# Lossless reciprocal two-port: what is left free in S

At a fixed frequency, a lossless reciprocal two-port with real, positive port reference impedances obeys

$$|S_{11}|=|S_{22}|,\qquad |S_{21}|^2=1-|S_{11}|^2,$$

and, when neither reflection nor transmission vanishes,

$$\arg S_{11}+\arg S_{22}-2\arg S_{21}=\pi \pmod{2\pi}.$$

Below are two derivations, one with waves and one with voltages and currents, followed by a quarter-wave microstrip transformer on GaAs.

## Conventions and common premises

Phasors are peak values with time factor $e^{j\omega t}$. The current $I_k$ flows into port $k$, and $Z_k>0$ is the reference impedance of that port. The incident wave $a_k$ and the outgoing wave $b_k$ are defined by

$$V_k=\sqrt{Z_k}\,(a_k+b_k),\qquad I_k=\frac{a_k-b_k}{\sqrt{Z_k}} .$$

The two-port is linear, has no internal sources, and has a scattering matrix: $b=Sa$.

**Lossless** means that the net power entering is zero for every excitation:

$$\tfrac12\,\mathrm{Re}\,(V_1I_1^*+V_2I_2^*)=0 .$$

**Reciprocal** means that any two excitations, unprimed and primed, satisfy

$$\sum_k (V_kI_k'-V_k'I_k)=0 .$$

Inserting the waves gives $V_kI_k'-V_k'I_k=2(b_ka_k'-a_kb_k')$. The sum is therefore $2a^T(S^T-S)a'$. It vanishes for all $a$ and $a'$, so $S^T=S$, that is, $S_{12}=S_{21}$.

## Route 1: power balance of the waves

**Step 1: unitarity.** Since

$$\mathrm{Re}\,(V_kI_k^*)=\mathrm{Re}\,[(a_k+b_k)(a_k-b_k)^*]=|a_k|^2-|b_k|^2,$$

the net power entering is

$$\tfrac12(a^\dagger a-b^\dagger b)=\tfrac12\,a^\dagger(1-S^\dagger S)\,a .$$

This is zero for every $a$. A Hermitian matrix whose quadratic form vanishes for every vector is the zero matrix, so $S^\dagger S=1$.

**Step 2: components.** With $S_{12}=S_{21}$, the two diagonal elements and the upper off-diagonal element read

$$|S_{11}|^2+|S_{21}|^2=1,$$
$$|S_{21}|^2+|S_{22}|^2=1,$$
$$S_{11}^*S_{21}+S_{21}^*S_{22}=0 .$$

Subtracting the second line from the first gives $|S_{11}|=|S_{22}|$. The first line is the relation between transmission and reflection.

**Step 3: phase.** Multiply the third line by $S_{11}S_{21}$:

$$|S_{11}|^2S_{21}^2+|S_{21}|^2S_{11}S_{22}=0 .$$

For $S_{21}\neq0$, division gives

$$\frac{S_{11}S_{22}}{S_{21}^2}=-\frac{|S_{11}|^2}{|S_{21}|^2}.$$

If $S_{11}\neq0$ as well, the right-hand side is a negative real number. Its argument is $\pi$ modulo $2\pi$, which is the phase constraint.

## Route 2: the chain matrix

This route works with terminal voltages and currents and does not use unitarity of $S$.

**Step 1: existence.** Let $S_{21}\neq0$. Then any pair $(a_2,b_2)$ can be produced by choosing $a_1=(b_2-S_{22}a_2)/S_{21}$, and $b_1$ follows from $b_1=S_{11}a_1+S_{12}a_2$. Hence port 2 variables determine port 1 variables. With the output current $I_o=-I_2$,

$$\begin{pmatrix}V_1\\I_1\end{pmatrix}=T\begin{pmatrix}V_2\\I_o\end{pmatrix},\qquad T=\begin{pmatrix}A&B\\C&D\end{pmatrix}.$$

**Step 2: reciprocity.** The reciprocity condition becomes $V_1I_1'-V_1'I_1=V_2I_o'-V_2'I_o$. The left side equals $\det T$ times the right side. Two linearly independent excitations make the right side nonzero, so $\det T=1$.

**Step 3: losslessness.** Let

$$K=\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

For $u=(V,I)^T$, $2\,\mathrm{Re}(VI^*)=u^\dagger Ku$. Equal power at input and output for every port 2 state gives $T^\dagger KT=K$. Multiplying from the left by $K$ yields $T^{-1}=KT^\dagger K$. With $\det T=1$ this reads

$$\begin{pmatrix}D&-B\\-C&A\end{pmatrix}=\begin{pmatrix}D^*&B^*\\C^*&A^*\end{pmatrix}.$$

Thus $A$ and $D$ are real, while $B=j\beta$ and $C=j\gamma$ are imaginary with real $\beta,\gamma$. The determinant condition becomes $AD+\beta\gamma=1$.

**Step 4: scattering parameters.** Terminate port 2 in $Z_2$, so that $a_2=0$ and $V_2=Z_2I_o$. Then $V_1=(AZ_2+B)I_o$ and $I_1=(CZ_2+D)I_o$. Use

$$S_{11}=\frac{V_1-Z_1I_1}{V_1+Z_1I_1},\qquad S_{21}=\frac{2\sqrt{Z_1}\,V_2}{\sqrt{Z_2}\,(V_1+Z_1I_1)} .$$

For $S_{22}$, terminate port 1 instead, so that $V_1=-Z_1I_1$, and apply $T^{-1}$. This gives $V_2=-(DZ_1+B)I_1$ and $I_o=(CZ_1+A)I_1$, and $S_{22}=(V_2+Z_2I_o)/(V_2-Z_2I_o)$. Define the real quantities

$$p=AZ_2+DZ_1,\quad m=AZ_2-DZ_1,$$
$$s=\beta+\gamma Z_1Z_2,\quad r=\beta-\gamma Z_1Z_2,$$

and $\Delta=p+js$. The results are

$$S_{11}=\frac{m+jr}{\Delta},\qquad S_{22}=\frac{-m+jr}{\Delta},\qquad S_{21}=\frac{2\sqrt{Z_1Z_2}}{\Delta}.$$

**Step 5: constraints.** The numerators of $S_{11}$ and $S_{22}$ have equal modulus, so $|S_{11}|=|S_{22}|$. Next,

$$|\Delta|^2-(m^2+r^2)=(p^2-m^2)+(s^2-r^2)=4Z_1Z_2(AD+\beta\gamma)=4Z_1Z_2 .$$

Dividing by $|\Delta|^2$ gives $1-|S_{11}|^2=|S_{21}|^2$. Finally, $(m+jr)(-m+jr)=-(m^2+r^2)$, hence

$$\frac{S_{11}S_{22}}{S_{21}^2}=-\frac{m^2+r^2}{4Z_1Z_2}.$$

For nonzero reflection this is negative, and the phase constraint follows.

**Step 6: no transmission.** If $S_{21}=S_{12}=0$, then $T$ does not exist. Each port is then a separate one-port with $b_k=S_{kk}a_k$. Driving port $k$ alone, zero absorbed power requires $|S_{kk}|=1$. Both magnitude constraints hold, and the phase constraint does not apply.

## Quarter-wave transformer on GaAs

The transformer joins $Z_1$ = 50 Ω to $Z_2$ = 10 Ω, which also serve as reference impedances. Its characteristic impedance is $Z_T=\sqrt{Z_1Z_2}$ = 22.4 Ω, and its design frequency is $f_0$ = 10 GHz.

The model is a lossless line with frequency-independent $Z_T$ and effective permittivity $\varepsilon_\mathrm{eff}=1+q(\varepsilon_r-1)$. The filling factor $q$ = 0.7 is assumed. For $\varepsilon_r$ the model takes the static dielectric constant of GaAs, 12.87 at 300 K (compiled value, Rakita 2019). This gives $\varepsilon_\mathrm{eff}$ = 9.31 and a line length

$$\ell=\frac{c}{4f_0\sqrt{\varepsilon_\mathrm{eff}}},$$

which is 2.46 mm in this model.

With electrical length $\theta=\pi f/(2f_0)$ and $x$ running from port 1 to port 2, the line equations for the current in the $+x$ direction are

$$\frac{dV}{dx}=-j\frac{\theta}{\ell}Z_TI,\qquad \frac{dI}{dx}=-j\frac{\theta}{\ell}\frac{V}{Z_T}.$$

Integrating them gives $A=D=\cos\theta$, $\beta=Z_T\sin\theta$ and $\gamma=\sin\theta/Z_T$. Because $Z_T^2=Z_1Z_2$, $r=0$, and

$$S_{11}=-S_{22}=\frac{(Z_2-Z_1)\cos\theta}{\Delta},\qquad S_{21}=\frac{2Z_T}{\Delta},$$
$$\Delta=(Z_1+Z_2)\cos\theta+2jZ_T\sin\theta .$$

At $f_0$, $\cos\theta=0$: both reflections vanish, $S_{21}=-j$, and the reflection phases are undefined. At $f$ = 7 GHz the model gives:

- $S_{11}$: magnitude 0.376, phase 124.4°
- $S_{22}$: magnitude 0.376, phase -55.6°
- $S_{21}$: magnitude 0.927, phase -55.6°

The reflected power fraction is 0.142 and the transmitted fraction is 0.858. The combination $\arg S_{11}+\arg S_{22}-2\arg S_{21}$ is 180.0°, as required.

The plot below shows the transmitted and reflected power fractions of this line against frequency, with $Z_1$ = 50 Ω, $Z_2$ = 10 Ω and the line length held fixed. The two curves mirror each other, since they add up to 1 at every frequency. The reflected fraction falls from 0.444 at zero frequency to zero at $f_0$ = 10 GHz, then rises back to the same value at $2f_0$.

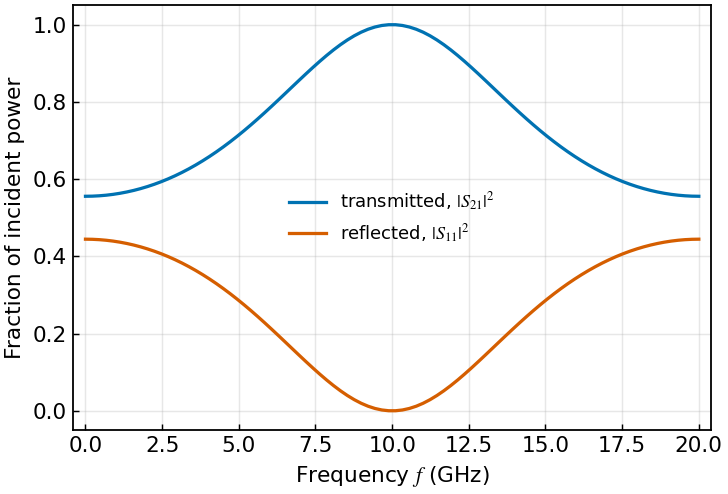

For nonzero reflection and transmission, the two reflection coefficients thus fix $|S_{21}|$ and also $\arg S_{21}$ modulo $\pi$. The sign of $S_{21}$ stays free, since reversing it leaves all three constraints unchanged.

## What each route assumes

**Both routes** assume linearity, no internal sources, a single frequency, real positive reference impedances, reciprocity, and zero net absorbed power for every excitation.

**Route 1** uses these premises through the scattering matrix. It needs no chain matrix and treats zero and nonzero transmission together in the magnitude constraints. Its phase step divides by $S_{21}^2$ and needs $S_{11}\neq0$.

**Route 2** additionally assumes $S_{21}\neq0$ in Steps 1 to 5, because the chain matrix must exist. Step 6 supplies the case of no transmission from the power balance of each port. Its phase step needs $m^2+r^2\neq0$, which is the same condition as $S_{11}\neq0$.